How fast does a dewetting solder film retract?

1. The model and its force

A molten film of thickness h, density ρ and surface tension γ lies at rest on a flat, horizontal solid. Along a straight edge the solid has become dry. The edge retracts at speed v and collects the film into a rim. Let x be the distance the contact line has travelled from its starting place. Speeds are positive when they point from the dry side into the film. All forces, masses and energies are taken per unit length of edge.

The premises are these. The film ahead of the rim stays flat and at rest. The contact angle θ obeys Young's law, γ_SV − γ_SL = γ cos θ, also during motion. The solid exerts no viscous drag until section 7, where a drag is added. Energy may be lost inside the liquid where film and rim merge.

Pause and predict: which forces act on the rim, and with which signs?

On the film side, the liquid surface and the solid–liquid interface pull the rim forward with γ + γ_SL. On the dry side, the solid surface pulls it back with γ_SV. The hydrostatic pressure in the film pushes it back with the integral of ρg(h − z) from z = 0 to h, which is ρgh²/2. With Young's law the sum is

F = E − ρgh²/2, where E = γ(1 − cos θ).

2. The compact-rim speed

Suppose first that the rim is compact: its width is much smaller than x, so that its front and its contact line move at one speed v. The mass collected is ρhx and its momentum is ρhxv. At constant v the momentum grows at the rate ρhv². Setting this equal to F gives

v_c = {[γ(1 − cos θ) − ρgh²/2]/(ρh)}^(1/2), for γ(1 − cos θ) > ρgh²/2.

Without the gravity term this becomes

v₀ = [γ(1 − cos θ)/(ρh)]^(1/2) = sin(θ/2) [2γ/(ρh)]^(1/2).

The numerator of v_c vanishes at the thickness

h_c = [2γ(1 − cos θ)/(ρg)]^(1/2) = 2ℓ sin(θ/2), where ℓ = [γ/(ρg)]^(1/2).

With s = h/h_c, the compact law reads v_c = v₀(1 − s²)^(1/2). The gravity term therefore lowers the speed by the fraction s²/2 at leading order.

3. Dimensional analysis

Pause and predict: how many dimensionless groups can the speed depend on?

The dimensional quantities are v, γ, ρ, g, h, x and, once drag is admitted, the viscosity μ. Seven quantities in three base dimensions leave four groups, to which the angle θ is added:

We = ρhv²/γ, Bo = ρgh²/γ, x/h, Oh = μ/(ργh)^(1/2).

Hence We = Φ(θ, Bo, x/h, Oh). The compact law is the case Φ = 1 − cos θ − Bo/2. It contains neither x/h nor Oh. The next sections restore them one at a time, and each restored group brings a correction to compare with s²/2.

4. Travelled distance: the round rim

Let the rim be so narrow that gravity does not flatten it. Take its cross-section as a circular segment that meets the solid at angle θ on both sides, with θ ≤ π/2. A segment of width w has area kw², where

k = (θ − sin θ cos θ)/(4 sin²θ).

The front is at x + w. All the liquid that lay between 0 and x + w is now in the rim, so kw² = h(x + w). Neglect the gravity term, so that F = E, and start from rest at x = 0.

Pause and predict: will the contact line start faster or slower than v₀?

Use the length h/k as a scale and write w = (h/k)z. The area condition gives x = (h/k)(z² − z), so z = 1 at the start. The rim has the mass ρh(x + w) and its centre of mass at x + w/2. While the same liquid lay in the film, its centre was at (x + w)/2, so it has been displaced by x/2 on average. Liquid that is just joining the rim has not yet been displaced. The momentum is therefore the rate of change of mass times mean displacement, (ρh/2) d[x(x + w)]/dt, and it equals Et. With x + w = (h/k)z² and the scaled time T = v₀tk/h this becomes

z² (2z − 3/2) dz/dT = T.

Integration from z = 1 gives T² = z⁴ − z³. Since v/v₀ = (2z − 1) dz/dT,

v/v₀ = 2(2z − 1)(1 − 1/z)^(1/2) / (4z − 3).

Let X = kx/h, so that z = [1 + (1 + 4X)^(1/2)]/2. The two ends of the range are then

X ≪ 1: v ≈ 2v₀X^(1/2) (1 − 3X),
X ≫ 1: v ≈ v₀[1 − ¼X^(−1/2)].

The line starts slower than v₀, because the liquid first has to be accelerated. The leading forms of the two regimes meet at X = 1/4, that is at x = h/(4k). Beyond this distance the speed approaches v₀, since w/x tends to zero as X^(−1/2). This is how a compact rim arises.

5. Large distance: the flat rim

As the rim grows, gravity flattens it. Consider a rim much wider than ℓ, with a flat top at height H.

Pause and predict: what fixes H?

The liquid in the rim moves uniformly at v. In the frame that moves with it, the liquid near the contact line is at rest, so the forces there balance: ρgH²/2 = E. Hence H = h_c.

Let the front move at U. In unit time it takes in the area hU, while the rim lengthens by U − v. Mass conservation gives h_c(U − v) = hU, or

U = v/(1 − s).

The momentum grows at the rate ρh_c(U − v)v = ρhUv, and this equals F. Therefore

vU = F/(ρh) = v_c².

The compact speed v_c is thus the geometric mean of the contact-line speed and the front speed. The two separate speeds are

v = v_c(1 − s)^(1/2) = v₀(1 − s)(1 + s)^(1/2),
U = v_c/(1 − s)^(1/2) = v₀(1 + s)^(1/2).

Pause and predict: for small s, is the correction to v of order s² or of order s?

Expansion gives v = v₀(1 − s/2 − 5s²/8 − …). The widening of the rim enters at order s, before the gravity term in F, which enters at order s². Since v₀ = h_c[g/(2h)]^(1/2), the first correction can be written as a speed:

v ≈ v₀ − (gh/8)^(1/2).

The subtracted speed contains neither γ nor ρ nor θ.

An energy count checks the picture. The receding contact line releases energy at the rate Ev. Raising the liquid takes the share s of it. Kinetic energy takes the share (1 − s²)/2. The remainder, (1 − s)²/2, is lost where film and rim merge. It is positive for s < 1 and tends to one half for a thin film.

Where does the round rim give way to the flat one? For a thin film the leading widths are (hx/k)^(1/2) and xh/h_c. They are equal at

x_g = h_c²/(kh).

At this distance the round-rim correction is s/4 and the flat-rim correction is s/2, so the two descriptions meet with corrections of the same order.

6. Each parameter in turn, for the flat rim

Here x ≫ x_g, and drag is still absent.

Thickness. For h ≪ h_c the speed follows h^(−1/2), with the relative correction −h/(2h_c). Near the threshold put δ = 1 − h/h_c. The exact flat-rim law is

v = (gh_c)^(1/2) (1 − s) [(1 + s)/(2s)]^(1/2),

and its expansion is v ≈ (gh_c)^(1/2) δ(1 + δ/4).

Pause and predict: what does the front do while the contact line comes to a stop?

From U = v/δ, the front speed tends to (gh_c)^(1/2), the speed of a long gravity wave on liquid of depth h_c. The compact law would instead give v_c ≈ (gh_c)^(1/2) δ^(1/2). Both expressions vanish at the same thickness, but the contact line slows linearly in δ.

The comparison of the flat-rim speeds with the compact law is plotted over the whole range of s = h/h_c, for x ≫ x_g and without drag; each speed is divided by v₀ at the same thickness. From their common value at s = 0, v falls at once while v_c starts out level. At s = 1 the contact line comes to rest along a nearly straight line and v_c drops steeply to zero, but the front is still moving.

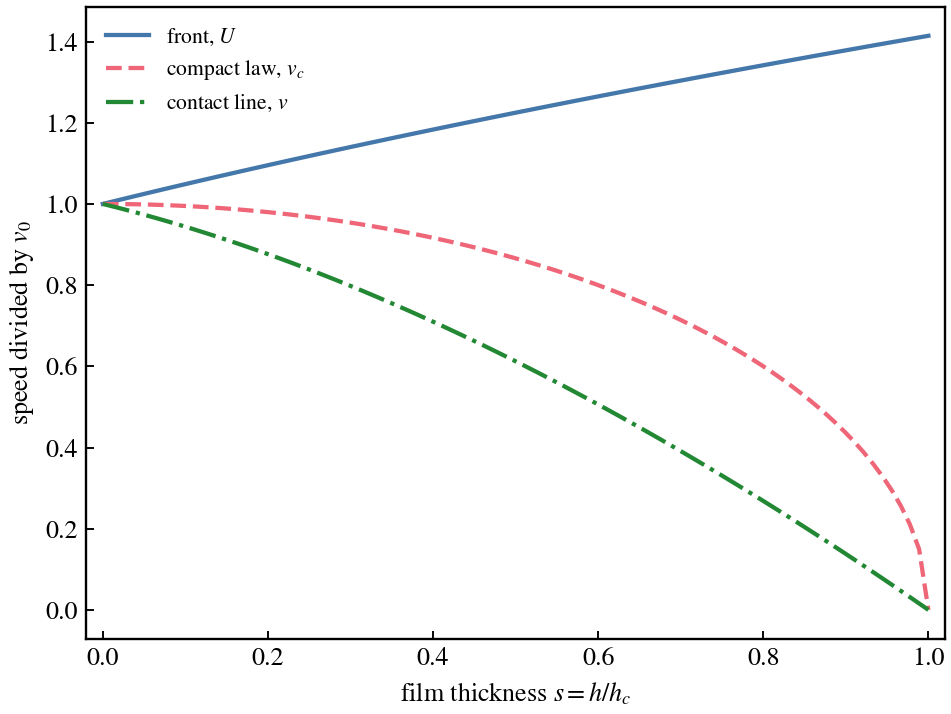

Surface tension. For large γ, v grows as γ^(1/2), less the constant (gh/8)^(1/2). The threshold is γ_c = ρgh²/[2(1 − cos θ)]. Just above it δ ≈ (γ/γ_c − 1)/2, and v ≈ (gh)^(1/2) δ.

Density. For small ρ, v follows ρ^(−1/2), less the same constant. The threshold is ρ_c = 2E/(gh²). Just below it δ ≈ (1 − ρ/ρ_c)/2, and again v ≈ (gh)^(1/2) δ.

Gravity. For small g the correction is −(gh/8)^(1/2), which is not a power series in g. The order of limits matters: x_g is proportional to 1/g, so at fixed x the limit g → 0 leads back to the round rim of section 4. The threshold is g_c = 2E/(ρh²), and just below it v ≈ (g_c h)^(1/2) (1 − g/g_c)/2.

Contact angle. For small θ, but with h still much smaller than θℓ,

v₀ ≈ θ[γ/(2ρh)]^(1/2) (1 − θ²/24).

As θ tends to π,

v₀ ≈ [2γ/(ρh)]^(1/2) [1 − (π − θ)²/8].

In both cases, for h ≪ h_c, subtracting (gh/8)^(1/2) gives v to first order in s. For h < 2ℓ the threshold angle is θ_c = 2 arcsin[h/(2ℓ)]. Just above it

v ≈ (gh)^(1/2) (θ − θ_c) cot(θ_c/2)/2.

The angle also sets the start of the round rim: k tends to θ/6 for small θ, so the length h/k becomes 6h/θ.

7. Viscosity

Now let the solid exert a drag ζμv at the contact line, with a constant number ζ. Take a thin film and a compact rim, so that s and the width corrections drop out.

Pause and predict: which of the two resistances, inertia or drag, wins for a very thin film?

The balance is ρhv² + ζμv = E. Its positive root is

v = v₀[(1 + q²)^(1/2) − q], with q = ζμ/(2ρhv₀).

Define h_v = ζ²μ²/(ρE). Then q = ½(h_v/h)^(1/2), and the regimes are

h ≫ h_v: v ≈ v₀[1 − ½(h_v/h)^(1/2)],
h ≪ h_v: v ≈ [E/(ζμ)](1 − h/h_v).

Drag wins for the very thin film, and its limiting speed does not depend on h. The leading forms cross at h = h_v. At fixed h, small μ gives the first regime and large μ the second, with the crossover at μ = (ρhE)^(1/2)/ζ.

The drag correction q falls with h, while the flat-rim correction s/2 rises. They are equal at

h* = (h_c² h_v)^(1/3).

8. Numbers for a solder coating

Consider a model of a molten Sn-Pb coating on contaminated nickel, with thickness h = 100 µm and g = 9.81 m/s². The liquid and its contact with the solid are described by assumed parameters: γ = 0.5 N/m, ρ = 8500 kg/m³, θ = 1.2 rad, μ = 0.002 Pa s and ζ = 20. The results below belong to this model.

Pause and predict: is this film closer to the gravity threshold h_c or to the viscous crossover h_v, measured as a ratio?

Scales and groups:
ℓ = 2.45 mm
h_c = 2.77 mm, so s = 0.0362
h_v = 0.590 µm, so h/h_v = 169
h* = 165 µm
Bo = 0.00167, Oh = 0.00307

The ratio h_c/h is 27.7, which is smaller than h/h_v. On a ratio scale the film is closer to the gravity threshold, and it lies between the two crossovers.

Speeds without drag:
v₀ = 0.6124 m/s
v_c = 0.6120 m/s
flat rim, contact line: v = 0.6009 m/s
flat rim, front: U = 0.6234 m/s

Thresholds, each with the other parameters held fixed:
γ_c = 6.54 × 10⁻⁴ N/m
ρ_c = 6.50 × 10⁶ kg/m³
g_c = 7500 m/s²
θ_c = 0.0408 rad

Now let the contact line have travelled x = 5 mm.

Pause and predict: should the round or the flat rim be used here?

The shape factor is k = 0.248, and the crossover distance is x_g = 308 mm. The travel is shorter than x_g, and the rim width from the round model, 1.64 mm, is below ℓ. The round rim is the one to use. Its start-up crossover, h/(4k) = 0.101 mm, has already been passed. The closed formula of section 4 gives v = 0.572 m/s without drag.

The fractional reductions below v₀ can now be ranked:
growth of the round rim at this distance: 6.63 %
contact-line drag, q: 3.84 %
flat-rim widening, s/2, reached for x ≫ x_g: 1.81 %
gravity term in the force, s²/2: 0.0654 %

At first order the drag acts as a constant force ζμv₀ subtracted from E, so its reduction adds to that of rim growth. Together they give v ≈ v₀(v_round/v₀ − q) = 0.548 m/s, where v_round is the drag-free speed just found.

9. A last prediction

Make the film four times thicker and keep γ, ρ, θ, g, μ and ζ. What happens to v₀ and to the four corrections?

The speed v₀ halves. At fixed x ≫ h/k the round-rim correction, proportional to h^(1/2), doubles. The drag correction, proportional to h^(−1/2), halves. The flat-rim correction s/2 becomes four times larger, and the gravity correction s²/2 sixteen times larger.